\section*{Entropy of a soft methyl torsion: harmonic divergence and quasi-RRHO interpolation}

\subsection*{Problem}

I consider an ideal gas of a model metal-alkyl precursor for semiconductor deposition at $T=298.15$~K. One methyl group of the molecule turns against a rigid frame, and I take this torsion to be separable from all other motions. Its harmonic wavenumber, which stands for the output of a frequency calculation, is assumed to be $\tilde\nu=30\ \mathrm{cm^{-1}}$. The reduced moment of inertia of the methyl top is assumed to be $J=3\ \mathrm{amu}\,\text{\AA}^2$.

The quasi-RRHO scheme (RRHO: rigid rotor, harmonic oscillator) interpolates between the entropy of an oscillator and that of a free rotor. It has two parameters, an assumed crossover wavenumber $\tilde\nu_0=100\ \mathrm{cm^{-1}}$ and an assumed limiting moment of inertia $B_{\mathrm{av}}=600\ \mathrm{amu}\,\text{\AA}^2$. All results below belong to this model.

\begin{enumerate}
\item[(a)] Derive the harmonic entropy $S$ and its form at low frequency, and evaluate it. By how much does $TS$ change if the wavenumber moves from 20 to $40\ \mathrm{cm^{-1}}$?
\item[(b)] How much entropy is removed by raising $\tilde\nu$ to $\tilde\nu_0$?
\item[(c)] Construct and evaluate the quasi-RRHO entropy. Find the shift of the molar Gibbs energy when the energy of the mode is kept harmonic.
\item[(d)] Show that the quasi-RRHO entropy is bounded as $\tilde\nu\to0$, and find its sensitivity to the wavenumber.
\item[(e)] Compare the three entropies with that of a classical top in an assumed threefold cosine potential that has the same harmonic frequency.
\end{enumerate}

\subsection*{Conventions}

I write $k$ for Boltzmann's constant, $h$ for Planck's constant and $\nu=c\tilde\nu$ for the frequency, with $c$ the speed of light. The reduced frequency is $x=h\nu/kT$, and a subscript on $\nu$ carries over to $x$. Every entropy is the contribution of the one torsional mode. I use $s=S/k$ per molecule, so that the molar entropy is $S_{\mathrm m}=Rs$. For a canonical partition function $q$ with levels independent of temperature,
\begin{equation}
U=kT^2\,\frac{\partial\ln q}{\partial T},\qquad
s=\ln q+\frac{U}{kT}.
\label{eq:canon}
\end{equation}
The units enter through three constants:
\begin{equation}
\begin{gathered}
\frac{kT}{hc}=207.22\ \mathrm{cm^{-1}},\qquad
RT=2.479\ \mathrm{kJ\,mol^{-1}},\\
\frac{h}{8\pi^2c}=16.86\ \mathrm{amu}\,\text{\AA}^2\,\mathrm{cm^{-1}}.
\end{gathered}
\end{equation}

\subsection*{Solution}

\subsubsection*{(a) The harmonic entropy and its divergence}

The oscillator levels are $(n+\tfrac12)h\nu$ with $n=0,1,2,\dots$, and the geometric series gives $q_{\mathrm{HO}}=e^{-x/2}/(1-e^{-x})$. Since $T\,\partial/\partial T=-x\,\partial/\partial x$, Eq.~\eqref{eq:canon} yields
\begin{equation}
\frac{U_{\mathrm{HO}}}{kT}=\frac x2+\frac{x}{e^x-1},\qquad
s_{\mathrm{HO}}=\frac{x}{e^x-1}-\ln\left(1-e^{-x}\right).
\label{eq:sho}
\end{equation}
The zero-point term has cancelled from the entropy. For small $x$ I expand its two parts,
\begin{equation}
\begin{aligned}
\frac{x}{e^x-1}&=1-\frac x2+\frac{x^2}{12}+O(x^4),\\
\ln\left(1-e^{-x}\right)&=\ln x-\frac x2+\frac{x^2}{24}+O(x^4),
\end{aligned}
\end{equation}
and subtract:
\begin{equation}
s_{\mathrm{HO}}=1-\ln x+\frac{x^2}{24}+O(x^4).
\label{eq:soft}
\end{equation}
The entropy therefore diverges logarithmically as $\nu\to0$. The energy tends to the finite value $kT$, so the free energy $U-TS=kT\ln[2\sinh(x/2)]$ goes to $-\infty$ as $kT\ln x$.

To find the sensitivity to the frequency I differentiate Eq.~\eqref{eq:sho} at fixed $T$:
\begin{equation}
\frac{ds_{\mathrm{HO}}}{d\ln\nu}=-C(x),\qquad
C(x)=\frac{x^2e^x}{(e^x-1)^2}=\left[\frac{x/2}{\sinh(x/2)}\right]^2.
\label{eq:slope}
\end{equation}
Because $\sinh y>y$ for $y>0$, the factor $C$ lies between 0 and 1, and it tends to 1 as $x\to0$. In that limit
\begin{equation}
d(TS)=-kT\,\frac{d\nu}{\nu}.
\label{eq:dTS}
\end{equation}
The error in $TS$ is thus set by the relative error of the frequency, and a small fixed absolute error has an effect that grows as $1/\nu$.

For my torsion,
\begin{equation}
x=\frac{30\ \mathrm{cm^{-1}}}{207.22\ \mathrm{cm^{-1}}}=0.1448,\qquad
s_{\mathrm{HO}}=2.9335,
\end{equation}
while the leading terms $1-\ln x$ give 2.9326. The molar values are $S_{\mathrm m}=24.39\ \mathrm{J\,mol^{-1}\,K^{-1}}$ and $TS_{\mathrm m}=7.27\ \mathrm{kJ\,mol^{-1}}$, and $C=0.9983$. Moving the wavenumber from 20 to $40\ \mathrm{cm^{-1}}$ lowers $TS_{\mathrm m}$ by $1.715\ \mathrm{kJ\,mol^{-1}}$ according to Eq.~\eqref{eq:sho}. The integral of Eq.~\eqref{eq:dTS} over the same interval gives a decrease of $RT\ln2=1.718\ \mathrm{kJ\,mol^{-1}}$.

\subsubsection*{(b) Raising the frequency to a floor}

I define the floor entropy $s_{\mathrm{fl}}$ as Eq.~\eqref{eq:sho} evaluated at the larger of $\nu$ and $\nu_0$. For $\nu<\nu_0$, Eqs.~\eqref{eq:slope} and \eqref{eq:soft} give the amount removed:
\begin{equation}
s_{\mathrm{HO}}-s_{\mathrm{fl}}=\int_x^{x_0}C(y)\,\frac{dy}{y}
=\ln\frac{\nu_0}{\nu}-\frac{x_0^2-x^2}{24}+O(x_0^4).
\label{eq:floor}
\end{equation}
The removed entropy approaches $k\ln(\nu_0/\nu)$ when $h\nu_0\ll kT$. Since $C<1$, this logarithm is also an upper bound on it at any temperature.

Here $x_0=0.4826$, the logarithm is 1.2040, and the quadratic term subtracts 0.0088. Without expansion I find $s_{\mathrm{fl}}=1.7383$ and a difference of 1.1952. The floor removes $9.94\ \mathrm{J\,mol^{-1}\,K^{-1}}$, which is $2.96\ \mathrm{kJ\,mol^{-1}}$ in $TS_{\mathrm m}$. It assigns the same entropy to every mode below $\nu_0$, and its logarithmic slope jumps at $\nu_0$ from zero to $-C(x_0)$.

\subsubsection*{(c) The quasi-RRHO interpolation}

The interpolation is a definition, which I build in three steps. First I associate with the mode an auxiliary free rotor about a fixed axis, with moment of inertia $\mu$ and levels $h^2m^2/(8\pi^2\mu)$, where $m$ is any integer. I fix $\mu$ by requiring that the first excitation energy equal $h\nu$:
\begin{equation}
\mu=\frac{h}{8\pi^2\nu}.
\label{eq:mu}
\end{equation}
I give this rotor symmetry number one and use its classical partition function, in which an integral replaces the sum over $m$:
\begin{equation}
q_{\mathrm R}=\int_{-\infty}^{\infty}\exp\left(-\frac{h^2m^2}{8\pi^2\mu kT}\right)dm
=\sqrt{\frac{8\pi^3\mu kT}{h^2}}=\sqrt{\frac{\pi}{x}}.
\label{eq:qr}
\end{equation}
As $q_{\mathrm R}\propto T^{1/2}$, its energy is $kT/2$ and its reduced entropy is $\tfrac12+\tfrac12\ln(\pi/x)$. This still diverges as $\nu\to0$, with half the harmonic coefficient, because $\mu$ grows without limit.

Second, I cap the moment of inertia by replacing $\mu$ with
\begin{equation}
\mu'=\frac{\mu B_{\mathrm{av}}}{\mu+B_{\mathrm{av}}},
\end{equation}
which is smaller than both $\mu$ and $B_{\mathrm{av}}$. The reciprocals add, $1/\mu'=1/\mu+1/B_{\mathrm{av}}$, so by Eq.~\eqref{eq:mu} the cap amounts to shifting the frequency from $\nu$ to $\nu+\nu_B$, with $\nu_B=h/(8\pi^2B_{\mathrm{av}})$. The rotor entropy becomes
\begin{equation}
s_{\mathrm R}=\frac12+\ln\sqrt{\frac{8\pi^3\mu'kT}{h^2}}
=\frac12+\frac12\ln\frac{\pi}{x+x_B}.
\label{eq:sr}
\end{equation}

Third, I mix the two entropies with a smooth weight that rises from 0 to 1 and equals $\tfrac12$ at $\nu_0$:
\begin{equation}
s_{\mathrm q}=w\,s_{\mathrm{HO}}+(1-w)\,s_{\mathrm R},\qquad
w=\frac{1}{1+(\nu_0/\nu)^4}.
\label{eq:sq}
\end{equation}

With the data of the problem,
\begin{equation}
\begin{aligned}
\mu&=\frac{16.86\ \mathrm{amu}\,\text{\AA}^2\,\mathrm{cm^{-1}}}{30\ \mathrm{cm^{-1}}}
=0.5619\ \mathrm{amu}\,\text{\AA}^2,\\
\tilde\nu_B&=\frac{16.86\ \mathrm{amu}\,\text{\AA}^2\,\mathrm{cm^{-1}}}{600\ \mathrm{amu}\,\text{\AA}^2}
=0.0281\ \mathrm{cm^{-1}}.
\end{aligned}
\end{equation}
Hence $\mu'=0.5614\ \mathrm{amu}\,\text{\AA}^2$ and $s_{\mathrm R}=2.0382$. The oscillator has the weight $w=0.00803$, so that
\begin{equation}
s_{\mathrm q}=s_{\mathrm R}+w\,(s_{\mathrm{HO}}-s_{\mathrm R})
=2.0382+0.0072=2.0454.
\end{equation}
The molar quasi-RRHO entropy is $17.01\ \mathrm{J\,mol^{-1}\,K^{-1}}$, which is $7.38\ \mathrm{J\,mol^{-1}\,K^{-1}}$ below the harmonic value.

An internal mode of an ideal gas does not affect $pV$, so it contributes $U-TS$ to the Gibbs energy. With $U$ kept harmonic, the shift is
\begin{equation}
\Delta G_{\mathrm m}=RT\,(s_{\mathrm{HO}}-s_{\mathrm q})=+2.20\ \mathrm{kJ\,mol^{-1}}.
\end{equation}
For a reaction that produces one such molecule, with all other contributions unchanged, the equilibrium constant is multiplied by $\exp(-\Delta G_{\mathrm m}/RT)=0.411$.

\subsubsection*{(d) The bound and the remaining sensitivity}

As $\nu\to0$ the weight vanishes as $(\nu/\nu_0)^4$, while $s_{\mathrm{HO}}$ grows as $-\ln x$. Their product tends to zero. At the same time $\mu'\to B_{\mathrm{av}}$, and therefore
\begin{equation}
\lim_{\nu\to0}s_{\mathrm q}=\frac12+\ln\sqrt{\frac{8\pi^3B_{\mathrm{av}}kT}{h^2}}
=\frac12+\frac12\ln\frac{\pi}{x_B}=5.525.
\label{eq:limit}
\end{equation}
In the opposite limit $1-w$ falls as $(\nu_0/\nu)^4$ and $|s_{\mathrm R}|$ grows logarithmically, so $s_{\mathrm q}-s_{\mathrm{HO}}$ tends to zero, as does $s_{\mathrm{HO}}$ itself. Being continuous, with finite limits at both ends, $s_{\mathrm q}$ is bounded for all $\nu>0$.

The table lists the molar entropies from Eqs.~\eqref{eq:sho}, \eqref{eq:sr} and \eqref{eq:sq} in $\mathrm{J\,mol^{-1}\,K^{-1}}$. At its low-frequency end each decade adds $R\ln10=19.14\ \mathrm{J\,mol^{-1}\,K^{-1}}$ to the harmonic column, while the last column levels off.

\begin{center}
\begin{tabular}{rrrr}
\hline
$\tilde\nu/\mathrm{cm^{-1}}$ & $Rs_{\mathrm{HO}}$ & $Rs_{\mathrm R}$ & $Rs_{\mathrm q}$\\
\hline
100 & 14.45 & 11.94 & 13.20\\
30 & 24.39 & 16.95 & 17.01\\
10 & 33.52 & 21.51 & 21.51\\
1 & 52.66 & 30.97 & 30.97\\
0.1 & 71.81 & 39.63 & 39.63\\
0.01 & 90.95 & 44.67 & 44.67\\
0.001 & 110.10 & 45.79 & 45.79\\
$\to0$ & $\infty$ & 45.94 & 45.94\\
\hline
\end{tabular}
\end{center}

For the sensitivity I differentiate Eq.~\eqref{eq:sq}, using $dw/d\ln\nu=4w(1-w)$:
\begin{equation}
\frac{ds_{\mathrm q}}{d\ln\nu}=-wC-\frac{1-w}{2}\,\frac{\nu}{\nu+\nu_B}
+4w(1-w)\,(s_{\mathrm{HO}}-s_{\mathrm R}).
\label{eq:slopeq}
\end{equation}
For $\nu_B\ll\nu\ll\nu_0$ the middle term dominates and the slope is near $-\tfrac12$; for $\nu\ll\nu_B$ the slope tends to zero. At $30\ \mathrm{cm^{-1}}$, Eq.~\eqref{eq:slopeq} gives $-0.475$, about half the harmonic slope. The move from 20 to $40\ \mathrm{cm^{-1}}$ now lowers $TS_{\mathrm m}$ by $0.816\ \mathrm{kJ\,mol^{-1}}$.

At my wavenumber the cap lowers $s_{\mathrm R}$ by $\tfrac12\ln(1+\nu_B/\nu)=0.00047$, less than a thousandth of $s_{\mathrm{HO}}-s_{\mathrm q}$. The reduction found in (c) thus comes from the change to the rotor form, whereas the finite limit in Eq.~\eqref{eq:limit} comes from the cap.

\subsubsection*{(e) Comparison with a periodic potential}

I now describe the torsion by an angle $\varphi$, its conjugate momentum $p_\varphi$ and the classical Hamiltonian
\begin{equation}
H=\frac{p_\varphi^2}{2J}+\frac{V_3}{2}\,(1-\cos3\varphi).
\end{equation}
The curvature at the minimum is $9V_3/2$. Setting it equal to $J(2\pi\nu)^2$ fixes the barrier:
\begin{equation}
V_3=\frac{8\pi^2J\nu^2}{9},\qquad
\frac{V_3}{hc}=17.8\ \mathrm{cm^{-1}},\qquad
u\equiv\frac{V_3}{2kT}=0.0429.
\end{equation}
The three hydrogen atoms are identical, so I count each configuration once by restricting $\varphi$ to $|\varphi|\le\pi/3$. Integration of $e^{-H/kT}\,dp_\varphi\,d\varphi/h$ gives
\begin{equation}
q_{\mathrm{tor}}=q_{\mathrm{free}}\,e^{-u}I_0(u),\qquad
q_{\mathrm{free}}=\frac13\sqrt{\frac{8\pi^3JkT}{h^2}},
\end{equation}
where $I_0(u)=(2\pi)^{-1}\int_{-\pi}^{\pi}e^{u\cos\theta}d\theta$ is the modified Bessel function. With $I_1=dI_0/du$ and $u\propto1/T$, Eq.~\eqref{eq:canon} yields
\begin{equation}
s_{\mathrm{tor}}=s_{\mathrm{free}}+\ln I_0(u)-u\,\frac{I_1(u)}{I_0(u)},\qquad
s_{\mathrm{free}}=\frac12+\ln q_{\mathrm{free}}.
\label{eq:stor}
\end{equation}
The difference $s_{\mathrm{tor}}-s_{\mathrm{free}}$ vanishes at $u=0$ and has the derivative $-u\,d^2\ln I_0/du^2$. The second derivative in this expression is the variance of $\cos\theta$ under the weight $e^{u\cos\theta}$, which is positive. Hence $s_{\mathrm{tor}}\le s_{\mathrm{free}}$ for every barrier, and $s_{\mathrm{tor}}\to s_{\mathrm{free}}$ as $\nu\to0$ at fixed $J$.

This locates the origin of the harmonic divergence. For $u\gg1$ the asymptotic form $e^{-u}I_0(u)\simeq(2\pi u)^{-1/2}$ turns $q_{\mathrm{tor}}$ into $1/x$, the classical oscillator result, whose entropy is $1-\ln x$. That form amounts to integrating a Gaussian of width $(kT/J)^{1/2}/(2\pi\nu)$ over the whole real line. The width grows without limit as $\nu\to0$, although the angle has a finite range. In my model it is already 1.61~rad, larger than the distance $\pi/3$ from the minimum to the top of the barrier.

Equation~\eqref{eq:stor} gives $s_{\mathrm{free}}=1.7776$ and $s_{\mathrm{tor}}=1.7771$. The four treatments at $30\ \mathrm{cm^{-1}}$ compare as follows.

\begin{center}
\begin{tabular}{lrr}
\hline
Treatment & $S_{\mathrm m}/(\mathrm{J\,mol^{-1}\,K^{-1}})$ & $RT(s-s_{\mathrm{tor}})/(\mathrm{kJ\,mol^{-1}})$\\
\hline
Harmonic & 24.39 & $2.87$\\
Quasi-RRHO & 17.01 & $0.67$\\
Floor at $\tilde\nu_0$ & 14.45 & $-0.10$\\
Periodic potential & 14.78 & $0$\\
\hline
\end{tabular}
\end{center}

The floor value lies closest to $s_{\mathrm{tor}}$ for these parameters. That ordering depends on the pair $\tilde\nu_0$ and $J$, since $s_{\mathrm{fl}}$ is independent of $J$ while $s_{\mathrm{free}}$ grows as $\tfrac12\ln J$. The interpolation removes 77\% of the harmonic excess over $s_{\mathrm{tor}}$. Most of the remainder, $s_{\mathrm q}-s_{\mathrm{tor}}=0.268$, is the difference between the two free rotors,
\begin{equation}
s_{\mathrm R}-s_{\mathrm{free}}=\ln\left(3\sqrt{\frac{\mu'}{J}}\right)=0.261,
\end{equation}
which arises because the auxiliary rotor has neither the moment of inertia nor the symmetry number of the methyl top. As $\nu\to0$, the excess $s_{\mathrm q}-s_{\mathrm{tor}}$ tends to $\ln(3\sqrt{B_{\mathrm{av}}/J})=3.75$. The interpolation therefore replaces an infinite excess by a finite one, whose size is set by the choice of $B_{\mathrm{av}}$ relative to $J$.

Compared with the entropy of the periodic potential, which settles at the free-top value $Rs_{\mathrm{free}}=14.78\ \mathrm{J\,mol^{-1}\,K^{-1}}$ as the torsion softens, the harmonic entropy rises without limit, while the quasi-RRHO entropy rises about half as steeply and levels off only below $\tilde\nu_B$, at $45.94\ \mathrm{J\,mol^{-1}\,K^{-1}}$. The figure shows the four treatments against $\tilde\nu$ at fixed $T=298.15$~K, $J=3\ \mathrm{amu}\,\text{\AA}^2$, $\tilde\nu_0=100\ \mathrm{cm^{-1}}$ and $B_{\mathrm{av}}=600\ \mathrm{amu}\,\text{\AA}^2$, so that the barrier $V_3$ varies as $\tilde\nu^2$. For this pair of $\tilde\nu_0$ and $J$, the floor entropy stays close to that of the periodic potential at all wavenumbers below $\tilde\nu_0$.

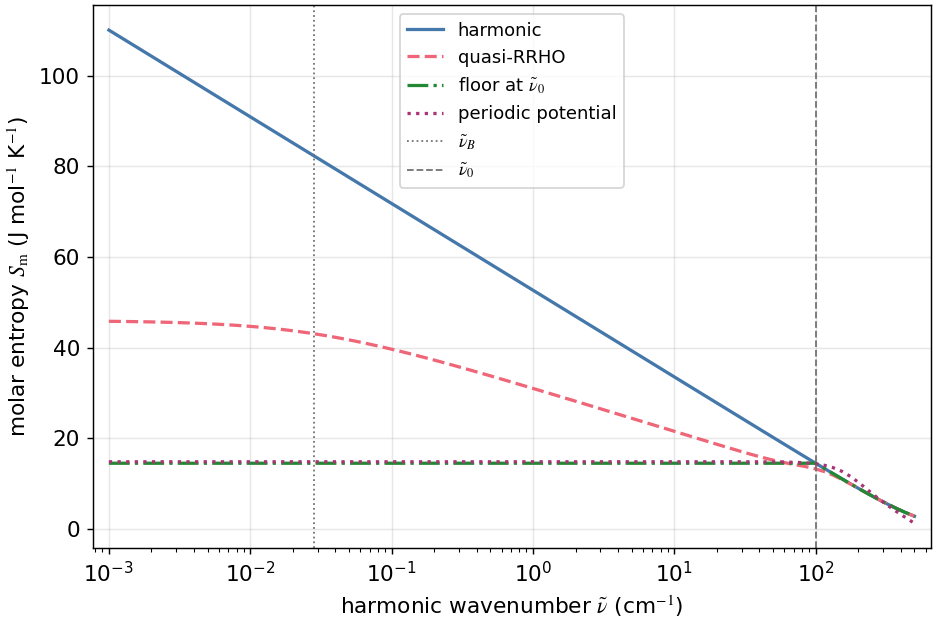

